Student: Hartree-Fock theory minimises the energy over Slater determinants, in which each spin orbital is either full or empty. Lieb's variational principle says that I may let the occupations range between 0 and 1 and still find the same infimum. But then I am searching a larger set. Why should the energy not go down?

Lecturer: Enlarging the set gives one inequality: the infimum cannot rise. That it cannot fall either comes from the sign of the interaction, so let us state the premises. We use atomic units, with lengths in bohr and energies in hartree, and the nonrelativistic Hamiltonian for clamped nuclei,

H = Σ h(μ) + Σ w(μ,ν).   (1)

The first sum runs over the electrons μ, the second over the pairs μ < ν. The operator h is kinetic energy plus nuclear attraction, and the constant nuclear repulsion is left out of all energies. An argument such as 1 stands for the position and spin of an electron, and ∫d1 integrates over position and sums over spin.

There are three premises. First, the electron number N is a positive integer. Second, the interaction is multiplication by a symmetric function that is nowhere negative, w(1,2) = w(2,1) ≥ 0, as the Coulomb repulsion 1/r₁₂ is. Third, all spin orbitals come from one fixed one-electron space of dimension at least N, for which the integrals below are finite and H is bounded below. This may be the span of a finite basis or the space of all spin orbitals of finite kinetic energy.

Student: Which energies are we comparing?

Lecturer: The ground-state energy E₀ is the infimum of ⟨Ψ|H|Ψ⟩ over all normalised antisymmetric N-electron functions built from that space. The Hartree-Fock energy E_HF is the infimum over the normalised determinants, with no restriction on spin or spatial symmetry. Determinants are among the functions Ψ, so

E_HF ≥ E₀.   (2)

The third energy belongs to a Hermitian one-particle density matrix γ. Call γ admissible if 0 ≤ γ ≤ 1 and Tr γ = N. In terms of its orthonormal eigenfunctions φₖ, the natural spin orbitals, this means

γ(1,2) = Σₖ nₖ φₖ(1) φₖ*(2),  0 ≤ nₖ ≤ 1,  Σₖ nₖ = N.   (3)

An occupation nₖ is fractional if it lies strictly between 0 and 1. If none is fractional, then γ² = γ, and γ is the projector onto N spin orbitals. For any admissible γ we define

E[γ] = Tr(hγ) + ½ ∫∫ w(1,2) [γ(1,1)γ(2,2) − |γ(1,2)|²] d1 d2.   (4)

Student: I cannot see the occupations in that expression.

Lecturer: Insert (3). The two products become

γ(1,1)γ(2,2) = Σₖ Σₗ nₖnₗ |φₖ(1)|² |φₗ(2)|²,

|γ(1,2)|² = Σₖ Σₗ nₖnₗ φₖ*(1) φₗ*(2) φₗ(1) φₖ(2).

Write hₖ = ⟨φₖ|h|φₖ⟩ and adopt the convention

⟨ij|kl⟩ = ∫∫ φᵢ*(1) φⱼ*(2) w(1,2) φₖ(1) φₗ(2) d1 d2.

The first product gives the direct integrals ⟨kl|kl⟩ and the second the exchange integrals ⟨kl|lk⟩. Hence

E[γ] = Σₖ nₖhₖ + ½ Σₖ Σₗ nₖnₗ Aₖₗ,

Aₖₗ = ⟨kl||kl⟩ = ⟨kl|kl⟩ − ⟨kl|lk⟩.   (5)

If infinitely many occupations are nonzero, we include in admissibility that both sums converge absolutely. For a projector, (5) is the Slater-Condon expression for the energy of the determinant of the occupied spin orbitals. The infimum of E[γ] over projectors is therefore E_HF.

Student: Then why is a proof needed? If E[γ] is an expectation value of H, it lies above E₀ by definition.

Lecturer: For fractional occupations it need not be one. Take N = 1, where H = h. Any ensemble of one-electron states with density matrix γ has the energy Tr(hγ), yet (5) adds a pair sum in which the fractions of one electron interact with each other. We need the sign of such terms.

Student: And Aₖₗ is a difference of two integrals. Why can exchange not win?

Lecturer: Because the difference is the integral of a square. Put

Dₖₗ(1,2) = φₖ(1)φₗ(2) − φₗ(1)φₖ(2).

Multiplying out |Dₖₗ|² gives two direct terms, |φₖ(1)|²|φₗ(2)|² and |φₗ(1)|²|φₖ(2)|², and two cross terms, −φₖ*(1)φₗ*(2)φₗ(1)φₖ(2) and its complex conjugate. Interchanging the labels 1 and 2 turns each term into its partner and leaves w unchanged. Integration with w thus gives 2⟨kl|kl⟩ − 2⟨kl|lk⟩, so

Aₖₗ = ½ ∫∫ w(1,2) |Dₖₗ(1,2)|² d1 d2 ≥ 0.   (6)

This is where the repulsive sign enters. Equation (6) also shows that Aₖₗ = Aₗₖ and Aₖₖ = 0. For k ≠ l, orthonormality gives ∫∫ |Dₖₗ|² d1 d2 = 2, so Dₖₗ does not vanish identically. If w is strictly positive, as 1/r₁₂ is, then Aₖₗ > 0.

Student: So the pair sum is never negative. That holds for determinants too, and spreading the electrons over more orbitals might make it smaller.

Lecturer: Then let us see what spreading does. Keep all natural spin orbitals fixed, pick two fractional occupations nᵢ and nⱼ, and move an amount d from j to i:

nᵢ → nᵢ + d,  nⱼ → nⱼ − d.

The trace stays N, and no hₖ or Aₖₗ changes. Three parts of (5) change. The one-electron sum changes by d(hᵢ − hⱼ). The pairs that join i or j to a third orbital k change by d Σₖ nₖ(Aᵢₖ − Aⱼₖ), with k different from i and j; the factor ½ is gone because each pair occurs twice in the double sum. The pair i, j itself changes by

[(nᵢ + d)(nⱼ − d) − nᵢnⱼ] Aᵢⱼ = d(nⱼ − nᵢ)Aᵢⱼ − d²Aᵢⱼ.

Define the diagonal elements of the Fock operator of γ,

fᵢ = hᵢ + Σₖ nₖAᵢₖ,   (7)

with the sum now over all k. Since Aᵢᵢ = Aⱼⱼ = 0, the terms k = i and k = j contribute (nⱼ − nᵢ)Aᵢⱼ to fᵢ − fⱼ, which matches the linear term of the pair. Calling the energy after the transfer E(d), we have

E(d) = E(0) + d(fᵢ − fⱼ) − d²⟨ij||ij⟩.   (8)

There are no higher powers, because (5) is quadratic in the occupations. The second derivative is −2Aᵢⱼ ≤ 0, so E(d) is concave.

Student: I distrust that sign. The Coulomb energy of a charge cloud is convex in its density. Where did that curvature go?

Lecturer: Separate the two parts of (5). The coefficients of d² are

direct part: ½⟨ii|ii⟩ + ½⟨jj|jj⟩ − ⟨ij|ij⟩,

exchange part: −½⟨ii|ii⟩ − ½⟨jj|jj⟩ + ⟨ij|ji⟩.

Your convexity is that of the first line, whose positive terms are the self-repulsions of the two orbitals. Exchange cancels both, and the sum is −⟨ij|ij⟩ + ⟨ij|ji⟩ = −Aᵢⱼ. The concavity we have proved is along transfers at fixed natural spin orbitals, and those are the directions we shall use.

Student: Still, the linear term can have either sign, and for small d it beats the quadratic one unless it vanishes. How do I know which way to move?

Lecturer: Compare the two ends of the allowed interval. Both occupations stay between 0 and 1 for −s ≤ d ≤ t, where

s = min(nᵢ, 1 − nⱼ),  t = min(1 − nᵢ, nⱼ).

Both s and t are positive, because the two occupations are fractional. At either end, at least one of them has become 0 or 1. From (8),

E(−s) = E(0) − s(fᵢ − fⱼ) − s²Aᵢⱼ,

E(t) = E(0) + t(fᵢ − fⱼ) − t²Aᵢⱼ.

Multiply the first equation by t and the second by s, and add. The linear terms cancel, and the quadratic terms sum to −st(s + t)Aᵢⱼ. Division by s + t gives

E(0) = [t E(−s) + s E(t)]/(s + t) + st Aᵢⱼ.   (9)

The first term on the right is a weighted mean of the two end values, so it is at least the smaller of them. The second term is nonnegative by (6). Therefore

min[E(−s), E(t)] ≤ E(0).   (10)

Move to the lower end, or to either if they tie. The new matrix is admissible, its energy is no higher, and it has at least one fractional occupation fewer.

Student: You need two fractional occupations for each move. What if you are left with one?

Lecturer: That cannot happen. All the others would be 0 or 1, so the trace would not be an integer, contrary to the first premise. Suppose now that γ has finite rank and m fractional occupations. If m = 0, it is already a projector. Otherwise repeat the move. Each move lowers the number of fractional occupations, leaves the whole ones untouched, and cannot leave a single fractional one. After at most m − 1 moves we reach a projector P of trace N, and

E[γ] ≥ E[P] ≥ E_HF.   (11)

The last inequality is the definition of E_HF. We need not claim that P is the best determinant, since its orbitals were merely selected from those of γ.

Student: That settles a finite basis. With infinitely many nonzero occupations your procedure need not stop.

Lecturer: Then we approach γ through matrices of finite rank. At most N occupations equal 1, so there is a fractional one, nₚ. Keep the first M orbitals, with M ≥ p, and let δ be the sum of the discarded occupations. Since Σₖ nₖ converges, δ tends to zero as M grows, and for large M we have nₚ + δ ≤ 1. Add δ to the occupation of orbital p. The resulting matrix γ_M is admissible and has finite rank. Because Aₚₚ = 0, equation (5) gives

E[γ_M] = Σₖ nₖhₖ + ½ Σₖ Σₗ nₖnₗAₖₗ + δ(hₚ + Σₗ nₗAₚₗ),   (12)

with all sums running up to M. The first two terms tend to E[γ]. The bracket stays bounded, because nₚ > 0 and nₚ Σₗ nₗAₚₗ is part of a convergent double sum of nonnegative terms. So the last term tends to zero, and E[γ_M] tends to E[γ]. Each E[γ_M] is at least E_HF by (11), and so is the limit.

Student: Then every admissible γ has an energy of at least E_HF, while the projectors among them come arbitrarily close to E_HF.

Lecturer: Those are the two inequalities. Together with (2) they give Lieb's principle under our three premises:

inf over admissible γ of E[γ] = inf over projectors P of E[P] = E_HF,

E[γ] ≥ E_HF ≥ E₀ for every admissible γ.   (13)

Student: Equal infima still allow a tie. Could a fractional γ be a minimiser as well?

Lecturer: Not if w is strictly positive. A matrix with one fractional occupation has a second, and fᵢ and fⱼ are finite by the argument just used for the bracket in (12). In (9) we then have st Aᵢⱼ > 0, so one end of the interval lies strictly below E(0). Hence a minimiser, if one exists, is a projector.

Student: Let me try stretched H₂⁺. The σg and σu levels approach each other as the bond is pulled apart, so putting half an electron in each should cost almost nothing.

Lecturer: Take the internuclear distance R = 6 bohr. As an assumed model basis, use one hydrogen 1s function on each nucleus, with either spin:

a = exp(−r_a)/√π,  b = exp(−r_b)/√π.

Here r_a and r_b are the distances from the two protons, and h = −½∇² − 1/r_a − 1/r_b. With the overlap S = ⟨a|b⟩, the orthonormal σg and σu orbitals are

g = (a + b)/√(2(1 + S)),  u = (a − b)/√(2(1 − S)).

The standard one-electron integrals over these 1s functions are

S = exp(−R)(1 + R + R²/3) = 0.0471,

V₁ = ⟨a|1/r_b|a⟩ = 1/R − exp(−2R)(1 + 1/R) = 0.16666 hartree,

V₂ = ⟨a|1/r_a|b⟩ = exp(−R)(1 + R) = 0.01735 hartree.

Each 1s function is an eigenfunction of its own atom's Hamiltonian with eigenvalue −½. Thus ⟨a|h|a⟩ = ⟨b|h|b⟩ = −½ − V₁ and ⟨a|h|b⟩ = −S/2 − V₂, which give

h_g = −½ − (V₁ + V₂)/(1 + S) = -0.67573 hartree,

h_u = −½ − (V₁ − V₂)/(1 − S) = -0.65669 hartree.

The splitting is Δ = h_u − h_g = 0.01905 hartree. Since g and u have opposite parity, h does not couple them, and these are its eigenvalues in the basis. For one electron every state is a determinant, so in this model E_HF = E₀ = h_g.

Student: Then my half-and-half mixture costs Δ/2.

Lecturer: That is its cost in Tr(hγ). The functional also contains A_gu. Give both orbitals the same spin, so that the spin sums yield 1 in both the direct and the exchange integral. Multiplying out the orbitals gives

g(1)u(2) − u(1)g(2) = −[a(1)b(2) − b(1)a(2)]/√(1 − S²).

Insert this in (6) with w = 1/r₁₂ and expand the square as before:

A_gu = (J − K)/(1 − S²).   (14)

Here J is the integral of a(1)²b(2)²/r₁₂ over both positions, and K is that of a(1)b(1)a(2)b(2)/r₁₂. The standard two-centre Coulomb formula and Sugiura's exchange formula read

J = 1/R − exp(−2R)(1/R + 11/8 + 3R/4 + R²/6),

K = (1/5) exp(−2R)(25/8 − 23R/4 − 3R² − R³/3) + (6/(5R)) [S²(C + ln R) + T² Ei(−4R) − 2ST Ei(−2R)],

where T = exp(R)(1 − R + R²/3), C is Euler's constant and Ei is the exponential integral. They give J = 0.16659 hartree, K = 0.00081 hartree and A_gu = 0.16615 hartree.

With occupations ½ + d on g and ½ − d on u, equation (5) becomes

E(d) = (h_g + h_u)/2 − dΔ + (¼ − d²)A_gu.   (15)

This has the form (8), since at half occupation f_g − f_u = −Δ, and the interval has s = t = ½. Along it the energies are:

d = −1/2, pure σu: -0.65669 hartree
d = −1/4: -0.63030 hartree
d = 0, half occupations: -0.62467 hartree
d = +1/4: -0.63982 hartree
d = +1/2, pure σg: -0.67573 hartree

Student: So the mixture lies above both ends, even above the pure antibonding state.

Lecturer: Yes. Its excess over the Hartree-Fock energy is

E(0) − E_HF = Δ/2 + A_gu/4 = 0.05106 hartree,

or 1.39 eV. Your level splitting supplies 0.00952 hartree. The larger part, 0.04154 hartree, is the term st Aᵢⱼ of (9). At this distance it agrees to within one per cent with 1/(4R), the repulsion of two half charges placed on the nuclei.

Can any division of the electron between the two orbitals do better than pure σg? The plot follows (15) at R = 6 bohr from pure σu at d = −½ to pure σg at d = ½, together with its one-electron part Tr(hγ), a straight line that falls by Δ. The pair term (¼ − d²)A_gu lifts E(d) into a concave arch above that line and vanishes only at the ends, so the energy comes down to E_HF only at d = ½, where γ is a projector.

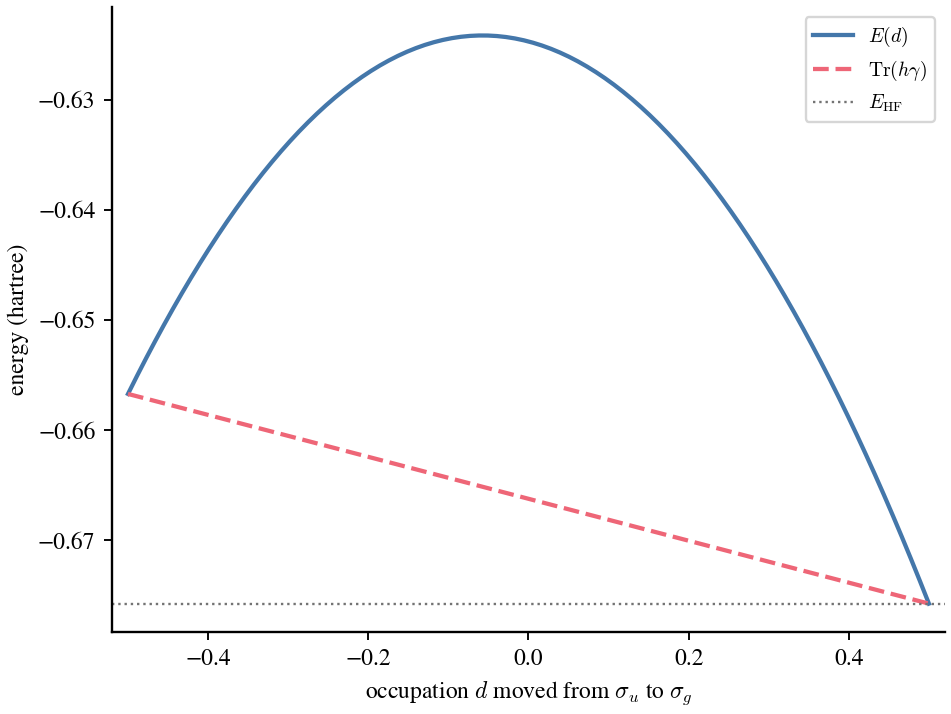

Student: And if I reversed the sign of w?

Lecturer: With one electron H contains no pair term, so E_HF and E₀ would both stay at h_g. But A_gu would change sign in (15), and the half-occupied matrix would have the energy h_g + Δ/2 − A_gu/4 = -0.70775 hartree, below the ground state. So the premise w ≥ 0 cannot be dropped. With the repulsive sign the model obeys (13): the half occupations give E[γ] = -0.62467 hartree, and moving the half electron from σu to σg lowers this to E_HF = E₀ = -0.67573 hartree.